# Equilibrium exchange coupling through a tunnel barrier

Two ferromagnetic electrodes face each other across an insulating barrier, with no voltage applied. Their energy still depends on whether the magnetizations are parallel (P) or antiparallel (AP). The seven problems below build that energy difference from wave matching. Where a line begins with **Predict**, write down your answer before you read on.

**Model and conventions.** Electrons are independent, have the same mass $m$ in all three regions, and move in fixed step potentials at zero temperature. The barrier occupies $0<x<d$ and has height $U$ above the Fermi energy $E_F$ in the sense $U-E_F>0$, with all energies measured from one common zero. At $E_F$ and normal incidence, a majority electron in an electrode has wavevector $p$, a minority electron has wavevector $q$, and $p>q>0$. The two electrodes are identical and semi-infinite. In the barrier the decay constant at $E_F$ is

$$\kappa=\frac{\sqrt{2m(U-E_F)}}{\hbar}.$$

$E_P$ and $E_{AP}$ are energies per unit area at fixed $E_F$. A positive $E_P-E_{AP}$ therefore favours antiparallel alignment, and a negative one favours parallel alignment.

## Problem 1. One interface

An evanescent wave inside the barrier meets an electrode in which the wavevector is $s$. Find the ratio $r_s$ of the returned wave to the incident wave at the interface.

**Predict:** can the magnitude of $r_s$ depend on the spin?

**Solution.** Put the interface at $x=0$ and the electrode at $x>0$. The barrier wave is $e^{-\kappa x}+r_s e^{\kappa x}$, and the electrode wave is $Ce^{isx}$, which moves away from the barrier. Continuity of the wave and of its slope gives

$$1+r_s=C,\qquad -\kappa(1-r_s)=isC .$$

Eliminate $C$:

$$r_s=\frac{\kappa+is}{\kappa-is}=e^{2i\delta_s},\qquad \delta_s=\arctan\frac{s}{\kappa}.$$

For real $s$ the numerator and denominator are complex conjugates, so $|r_s|=1$, and the spin enters through the phase $2\delta_s$ alone.

## Problem 2. Two interfaces and their energy

Let the wavevector be $a$ in the left electrode and $b$ in the right one. Find the function of energy that contains the interaction of the two interfaces, and turn it into an energy.

**Predict:** what factor does the wave pick up in one complete round trip through the barrier?

**Solution.** Write the barrier wave as $Ae^{-\kappa x}+Be^{\kappa x}$, with outgoing waves in both electrodes. Problem 1 applied at each side gives

$$A=r_aB,\qquad Be^{\kappa d}=r_bAe^{-\kappa d}.$$

These equations have a nonzero solution when $D_{ab}=0$, where

$$D_{ab}=1-r_ar_be^{-2\kappa d}.$$

The round-trip factor is $r_ar_be^{-2\kappa d}$. The full determinant of the four matching conditions, for the amplitudes in the order left electrode, $A$, $B$, right electrode, is

$$(\kappa-ia)(\kappa-ib)\,e^{\kappa d}\,D_{ab}.$$

Next, count states. For discrete levels $E_n$, the product $\prod_n(E+i0-E_n)$ loses a phase $\pi$ each time $E$ rises through a level. The number of states below $E$ is thus $-1/\pi$ times the phase of this product, up to a constant. The Krein–Friedel–Lloyd formula carries the rule over to independent electrons in open systems, with the matching determinant in place of the product. The part due to the interaction of the interfaces is

$$N_{ab}(E)=-\frac1\pi\,\mathrm{Im}\ln D_{ab}(E).$$

At zero temperature and fixed $E_F$, the energy to be compared is the grand potential $\int^{E_F}(E-E_F)\,(dN/dE)\,dE$. Integration by parts turns it into $-\int^{E_F}N\,dE$, so

$$\Omega_{ab}=\frac1\pi\,\mathrm{Im}\int_{-\infty}^{E_F}\ln D_{ab}(E)\,dE .$$

A two-level system confirms the sign. Two levels at zero energy, coupled by $t>0$, have $D=1-t^2/(E+i0)^2$. For $-t<E<0$ the logarithm has imaginary part $-\pi$, and for $E<-t$ it has none. With $E_F=0$ the formula gives $-t$, the energy of the one occupied level.

## Problem 3. Parallel minus antiparallel

Combine the two spin channels for a thick barrier at fixed transverse wavevector.

**Predict:** if $p=q$, what must the answer be?

**Solution.** In the P state one spin sees $(a,b)=(p,p)$ and the other sees $(q,q)$. In the AP state the spins see $(p,q)$ and $(q,p)$. The factors $(\kappa-ia)(\kappa-ib)$ multiply to the same product over both spins in either state, so they cancel in the difference.

For a thick barrier $e^{-2\kappa d}\ll1$, and $\ln(1-z)=-z$ to first order in $z$. This keeps one round trip. Then

$$\Omega_P-\Omega_{AP}=-\frac1\pi\,\mathrm{Im}\int_{-\infty}^{E_F}\left(r_p^2+r_q^2-2r_pr_q\right)e^{-2\kappa d}\,dE .$$

The bracket is a perfect square, $(r_p-r_q)^2$. It vanishes for $p=q$, as it must when the electrodes have no spin splitting. Inside the integral, $p$, $q$ and $\kappa$ are taken at the energy $E$.

## Problem 4. The phase decides the sign

Evaluate $\mathrm{Im}\,(r_p-r_q)^2$ for real $p$ and $q$.

**Predict:** the square of a real number is positive. Does that fix the sign here?

**Solution.** Take the mean phase out of the difference:

$$r_p-r_q=2i\sin(\delta_p-\delta_q)\,e^{i(\delta_p+\delta_q)} .$$

Squaring gives

$$\mathrm{Im}\,(r_p-r_q)^2=-4\sin^2(\delta_p-\delta_q)\,\sin\!\big(2(\delta_p+\delta_q)\big).$$

The first sine is squared, but the second can have either sign. So the sign is not fixed by the square.

To return to wavevectors, let $S=\sqrt{(\kappa^2+p^2)(\kappa^2+q^2)}$. The addition theorems give

$$\sin(\delta_p-\delta_q)=\frac{\kappa(p-q)}{S},\quad
\sin(\delta_p+\delta_q)=\frac{\kappa(p+q)}{S},\quad
\cos(\delta_p+\delta_q)=\frac{\kappa^2-pq}{S}.$$

Therefore

$$\mathrm{Im}\,(r_p-r_q)^2=-8g,\qquad
g=\frac{\kappa^3(\kappa^2-pq)(p-q)^2(p+q)}{(\kappa^2+p^2)^2(\kappa^2+q^2)^2}.$$

The dimensionless number $g$ changes sign when $\delta_p+\delta_q=\pi/2$, which is the same condition as $\kappa^2=pq$.

## Problem 5. Add all transverse wavevectors

The interfaces are flat, so the transverse wavevector $\mathbf k_\parallel$ is conserved. Sum over it and over energy.

**Predict:** the sum has three dimensions, two for $\mathbf k_\parallel$ and one for $E$. How many integrals will survive?

**Solution.** Because the mass is the same everywhere, the normal motion depends on one combination,

$$\varepsilon=E-\frac{\hbar^2k_\parallel^2}{2m}.$$

For a given $\varepsilon\le E_F$, the allowed transverse wavevectors satisfy $k_\parallel^2\le 2m(E_F-\varepsilon)/\hbar^2$. They fill a disc. Its area divided by $(2\pi)^2$ is the weight of that $\varepsilon$:

$$\int\!\frac{d^2k_\parallel}{(2\pi)^2}\int^{E_F}\!dE\,f(\varepsilon)
=\frac{m}{2\pi\hbar^2}\int^{E_F}(E_F-\varepsilon)\,f(\varepsilon)\,d\varepsilon .$$

One integral survives. Insert the results of Problems 3 and 4:

$$E_P-E_{AP}=\frac{4m}{\pi^2\hbar^2}\int^{E_F}(E_F-\varepsilon)\,g\,e^{-2\kappa(\varepsilon)d}\,d\varepsilon .$$

Now use the decay constant itself as the variable, $u=\kappa(\varepsilon)$. From here on $\kappa$, $p$ and $q$ without an argument mean the values at $\varepsilon=E_F$. Then

$$E_F-\varepsilon=\frac{\hbar^2(u^2-\kappa^2)}{2m},\qquad d\varepsilon=-\frac{\hbar^2u}{m}\,du,$$

and the energy difference becomes

$$E_P-E_{AP}=\frac{2\hbar^2}{\pi^2m}\int_\kappa^{u_m}u\,(u^2-\kappa^2)\,g(u)\,e^{-2ud}\,du .$$

The wavevectors at $u$ follow from energy conservation:

$$p(u)^2=p^2+\kappa^2-u^2,\qquad q(u)^2=q^2+\kappa^2-u^2 .$$

Below the bottom of the minority band, $q(u)=i|q(u)|$, so that the electrode wave decays away from the barrier. There $g(u)$ means $-\tfrac18\mathrm{Im}\,(r_p-r_q)^2$. Below the bottom of the majority band both amplitudes are real and the integrand vanishes. This sets the upper limit $u_m=\sqrt{\kappa^2+p^2}$.

## Problem 6. The thick-barrier law

Extract the leading behaviour for large $d$.

**Predict:** the exponential will be $e^{-2\kappa d}$. Which power of $d$ stands in front of it?

**Solution.** The exponential is largest at the lower limit, so set $u=\kappa+y/(2d)$. To leading order

$$u\,(u^2-\kappa^2)\,g(u)\simeq 2\kappa^2\,\frac{y}{2d}\,g(\kappa),\qquad du=\frac{dy}{2d}.$$

Since $p,q>0$, the function $g$ is smooth near $u=\kappa$, and Watson's lemma justifies the replacement. The remaining integral is $\int_0^\infty ye^{-y}dy=1$. One factor $1/d$ comes from $du$. The other comes from the weight $u^2-\kappa^2$, which vanishes at the Fermi energy. The result is

$$E_P-E_{AP}\simeq\frac{\hbar^2\kappa^2}{\pi^2md^2}\,g(\kappa)\,e^{-2\kappa d}.$$

With $\hbar^2\kappa^2/m=2(U-E_F)$ this becomes

$$\boxed{E_P-E_{AP}\simeq\frac{2(U-E_F)}{\pi^2d^2}\,
\frac{\kappa^3(\kappa^2-pq)(p-q)^2(p+q)}{(\kappa^2+p^2)^2(\kappa^2+q^2)^2}\,e^{-2\kappa d}}$$

Its magnitude follows on replacing $\kappa^2-pq$ by $|\kappa^2-pq|$.

**Predict:** which alignment does a high barrier favour?

For $\kappa^2>pq$ the difference is positive and the electrodes prefer to be antiparallel. For $\kappa^2<pq$ they prefer to be parallel. At $\kappa^2=pq$ the coefficient of $d^{-2}e^{-2\kappa d}$ vanishes. If $p$ and $q$ are held fixed while the barrier height changes, the sign of this leading term reverses at

$$(U-E_F)^*=\frac{\hbar^2pq}{2m}.$$

## Problem 7. Nickel electrodes with a model barrier

Apply the law to a free-electron model of Ni electrodes. The barrier has $U-E_F=$ 2 eV and thickness 1 nm. The junction is a square of side 50 nm, and its coupling energy is to be compared with $k_BT$ at 300 K.

**Step 1: fix the two wavevectors.** The compiled spin moment of fcc Ni is 0.57 $\mu_B$ per atom (M. Ekholm 2018). The model has three assumptions:

- The moment is carried by an assumed number $z=$ 1 of free electrons per atom, each contributing $\pm\mu_B$.
- The majority wavevector has the assumed value $p=$ 15 nm⁻¹.
- The mass in all regions is assumed to be the free-electron mass.

A spin band filled up to wavevector $s$ holds $s^3/(6\pi^2)$ electrons per volume. The moment per atom $\mu$ therefore fixes the polarization

$$M=\frac{p^3-q^3}{p^3+q^3}=\frac{\mu}{z\mu_B},\qquad
q=p\left(\frac{1-M}{1+M}\right)^{1/3}.$$

This gives $q=$ 9.74 nm⁻¹.

**Step 2: find the sign.** The decay constant is $\kappa=$ 7.25 nm⁻¹.

**Predict:** compare $\kappa^2$ with $pq$. Which alignment wins?

| Quantity | Value |
|---|---|
| $\kappa^2$ | 52.5 nm⁻² |
| $pq$ | 146 nm⁻² |
| $\delta_p+\delta_q$ | 118 degrees |
| $(U-E_F)^*$ at fixed $p$, $q$ | 5.57 eV |

Here $\kappa^2<pq$, and equivalently the phase sum exceeds a right angle. The model barrier lies below the reversal height, so parallel alignment is favoured.

The dimensionless factor $g(\kappa)$, which sets the sign of the boxed law, is plotted against the barrier height $U-E_F$, with $p=$ 15 nm⁻¹ and $q=$ 9.74 nm⁻¹ held fixed. It is negative below 5.57 eV, where parallel alignment is favoured, and positive above, where antiparallel alignment is favoured. The model barrier at 2 eV lies on the negative side.

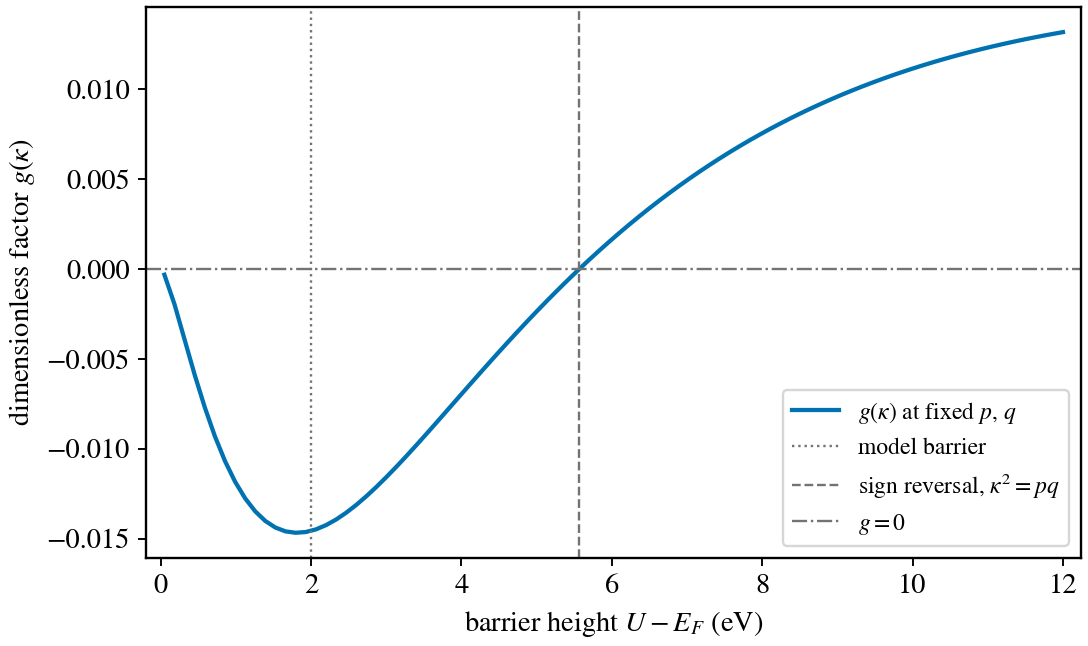

**Step 3: find the size.** The dimensionless factor is $g=$ −0.0146, and the exponential is $e^{-2\kappa d}=$ 5.09 × 10⁻⁷. The boxed law gives

$E_P-E_{AP}=$ −4.82 × 10⁻¹⁰ J/m².

**Step 4: test the thick-barrier step.** The integral of Problem 5, divided by the boxed law, is

$$\rho=\frac{2d^2}{\kappa^2g(\kappa)}\int_\kappa^{u_m}u\,(u^2-\kappa^2)\,g(u)\,e^{-2(u-\kappa)d}\,du .$$

For this junction $\rho=$ 0.985. It is positive, so the integral over all occupied states gives the same preferred alignment as the boxed law. The one-round-trip energy difference is $\rho$ times the value in Step 3, or −4.74 × 10⁻¹⁰ J/m².

**Step 5: compare with thermal energy.** Multiplying the magnitude of the Step 3 value by the junction area gives 1.20 × 10⁻²⁴ J. This is 2.91 × 10⁻⁴ times $k_BT$, so in this model the equilibrium coupling through the barrier is smaller than the thermal energy.